MEYER–NELDEL RULE FROM AN EXPONENTIAL TAIL: SOLUTION KEY

Problem

The channel of a model n-type amorphous-oxide thin-film transistor has localised states below the band edge. Their density at depth ε below the edge is

g(ε) = (Nt/kT₀) exp(−ε/kT₀), ε > 0,

with an assumed tail energy kT₀ = 40 meV. Nearly all carriers sit in this tail, and conduction needs release to the band edge. Show in two ways that for T ≪ T₀ the effective mobility is

μ = μ₀ (Nc/Nt) exp(Ea/kT₀) exp(−Ea/kT), with Ea = kT₀ ln(Nt/n). (1)

Find the Meyer–Neldel energy and the temperature at which the Arrhenius lines for different gate biases cross.

Conventions and shared premises

• k is Boltzmann's constant, and n is the carrier density set by the gate, with n < Nt. Ea is defined by n, so it stays fixed when T changes at fixed gate charge.
• Nt is the total density of tail states. The band is represented by a density Nc of states at the edge, independent of T. Each state, spin included, holds at most one carrier, and carriers do not interact.
• A released carrier has the temperature-independent mobility μ₀; a trapped carrier does not drift. If m is the density of released carriers, the conductivity is qμ₀m. Setting it equal to qμn gives

μ = μ₀ m/n. (2)

Each derivation must therefore find m at given n and T.

Derivation A: Fermi–Dirac occupation

Step 1. Let the Fermi level lie at depth η below the band edge. A tail state at depth ε lies at energy η − ε relative to the Fermi level, so with m ≪ n

n = ∫₀^∞ g(ε) dε / {1 + exp[(η − ε)/kT]}.

Step 2. Put u = (ε − η)/kT and t = T/T₀:

n = Nt t exp(−η/kT₀) ∫ exp(−tu)/(1 + exp(−u)) du, from u = −η/kT to ∞.

Step 3. Extend the lower limit to −∞. For 0 < t < 1 the full integral is π/sin(πt). The added piece is smaller than

∫ exp[(1 − t)u] du, from −∞ to −η/kT, which equals exp[−(1 − t)η/kT]/(1 − t).

Since sin(πt) ≤ π(1 − t), the added piece is less than the fraction exp[−(1 − t)η/kT] of the full integral. This fraction vanishes as T → 0 at fixed n. Hence

n = Nt exp(−η/kT₀) S(t), S(t) = πt/sin(πt). (3)

Step 4. Solve (3) for the Fermi depth:

η = kT₀ ln(Nt/n) + kT₀ ln S = Ea + kT₀ ln S.

Step 5. For η ≫ kT the band-edge states hold m = Nc exp(−η/kT). With (2) and 1/n = (1/Nt) exp(Ea/kT₀),

μ = μ₀ (Nc/Nt) exp(Ea/kT₀) exp(−Ea/kT) S(t)^(−1/t). (4)

Step 6. For small t, ln S = π²t²/6 + …, so (1/t) ln S = π²t/6 + … → 0. The last factor in (4) tends to 1, which leaves (1).

Derivation B: minimum of the free energy

Step 1. Consider unit volume and measure energy from the band edge. At low temperature the tail fills from its deepest states upward. The density of states deeper than ε is Nt exp(−ε/kT₀), so when n′ carriers are in place the next one enters at depth kT₀ ln(Nt/n′). The energy of a tail holding p carriers is

U(p) = −∫₀^p kT₀ ln(Nt/n′) dn′ = −p kT₀ [ln(Nt/p) + 1].

Step 2. Release m carriers to the edge, where their energy is zero. For a macroscopic number m ≪ Nc, Stirling's formula gives the entropy of placing them in Nc states as k m[ln(Nc/m) + 1]. The free energy is therefore

F(m) = U(n − m) − kT m[ln(Nc/m) + 1].

Step 3. Differentiate at fixed n:

dF/dm = kT₀ ln[Nt/(n − m)] − kT ln(Nc/m).

The second derivative, kT₀/(n − m) + kT/m, is positive, so the stationary point is a minimum. Setting dF/dm = 0 gives

m = Nc [(n − m)/Nt]^(T₀/T).

Step 4. With m so small that (T₀/T)(m/n) ≪ 1, replace n − m by n. Since n/Nt = exp(−Ea/kT₀),

m = Nc exp(−Ea/kT).

Insert this and n = Nt exp(−Ea/kT₀) into (2):

μ = μ₀ (Nc/Nt) exp(Ea/kT₀) exp(−Ea/kT),

which is (1).

Step 5. Justify the omission of thermal smearing within the tail. By the Sommerfeld expansion, smearing adds −(π²/6)(kT)² g to the tail's free energy, with g taken at the filling edge. There g = p/kT₀. With p = n − m, the added term in dF/dm is +(π²/6)(kT)²/kT₀, which multiplies m by exp(−π²T/6T₀). This factor tends to 1 for T ≪ T₀.

Meyer–Neldel energy and crossing

Write (1) as μ = A exp(−Ea/kT). The prefactor is

A = μ₀ (Nc/Nt) exp(Ea/kT₀).

It grows exponentially with the activation energy, and the Meyer–Neldel energy is kT₀. In logarithmic form,

ln μ = ln(μ₀Nc/Nt) − (Ea/k)(1/T − 1/T₀).

Plotted against 1/T, the lines for different Ea meet at 1/T = 1/T₀, where each has the value μ₀Nc/Nt. This crossing is an extrapolation, because (1) was derived for T ≪ T₀.

The factor S(t)^(−1/t) in (4) does not contain n. At a common temperature it adds the same tangent line to every Arrhenius curve. Tangents drawn there to the curves of (4) therefore still cross at T₀, although the mobility at the crossing changes. The factor also cancels from the ratio for two gate charges:

μ(n₂)/μ(n₁) = (n₂/n₁)^(T₀/T − 1). (5)

Numerical answer for the model transistor

Assume Nt = 10²⁰ cm⁻³, Nc = 10¹⁹ cm⁻³ and μ₀ = 10 cm²/(V s). The gate insulator has an assumed relative permittivity εr = 4 and an assumed thickness w = 100 nm. The gate charge is spread uniformly over an assumed channel depth d = 5 nm. For a gate voltage V above threshold,

n = εr ε₀ V/(q w d),

where ε₀ is the vacuum permittivity and q the elementary charge. At T = 100 K, equation (1) gives:

V = 10 V
n = 4.42 × 10¹⁸ cm⁻³
Ea = 125 meV
A = 22.6 cm²/(V s)
μ = 1.17 × 10⁻⁵ cm²/(V s)

V = 20 V
n = 8.84 × 10¹⁸ cm⁻³
Ea = 97.0 meV
A = 11.3 cm²/(V s)
μ = 1.46 × 10⁻⁴ cm²/(V s)

The Meyer–Neldel energy recovered from the two lines is

(Ea₁ − Ea₂)/ln(A₁/A₂) = 40 meV.

The crossing lies at T₀ = 464 K, with μ₀Nc/Nt = 1 cm²/(V s).

At 100 K the ratio T/T₀ is 0.215, and the finite-temperature factor in (4) is 0.698. It multiplies both mobilities above. Their ratio, 12.5, is unchanged by it and agrees with (5).

All three Arrhenius lines pass through one point at 1/T₀, and towards low temperature the line for the smallest gate voltage falls most steeply. They show μ from (1) against 1/T for V = 5, 10 and 20 V, with kT₀ = 40 meV and the other model parameters held at the values above. Near and beyond the crossing the lines are extrapolations, since (1) holds for T ≪ T₀.

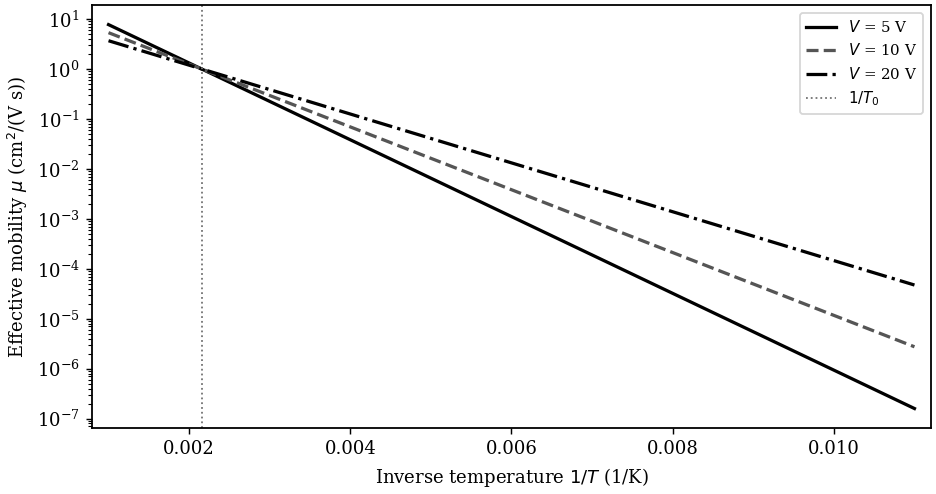

What each route assumes

Both routes use the shared premises: an exponential tail, a temperature-independent Nc and μ₀, thermal equilibrium, immobile trapped carriers and m ≪ n.

Route A assumes Fermi–Dirac occupation of every tail state and a Fermi level many kT below the band edge. It needs T < T₀ for the integral to converge after its limit is extended. The condition T ≪ T₀ enters at the last step, where S(t)^(−1/t) is set to 1.

Route B assumes a tail filled from the bottom, a dilute set of released carriers and equilibrium at the minimum of the free energy. It uses T ≪ T₀ from the start, when it omits thermal smearing in the tail. Single occupancy enters its main line in the filling of the tail; the Fermi–Dirac distribution at finite temperature enters in the Sommerfeld expansion that justifies this omission.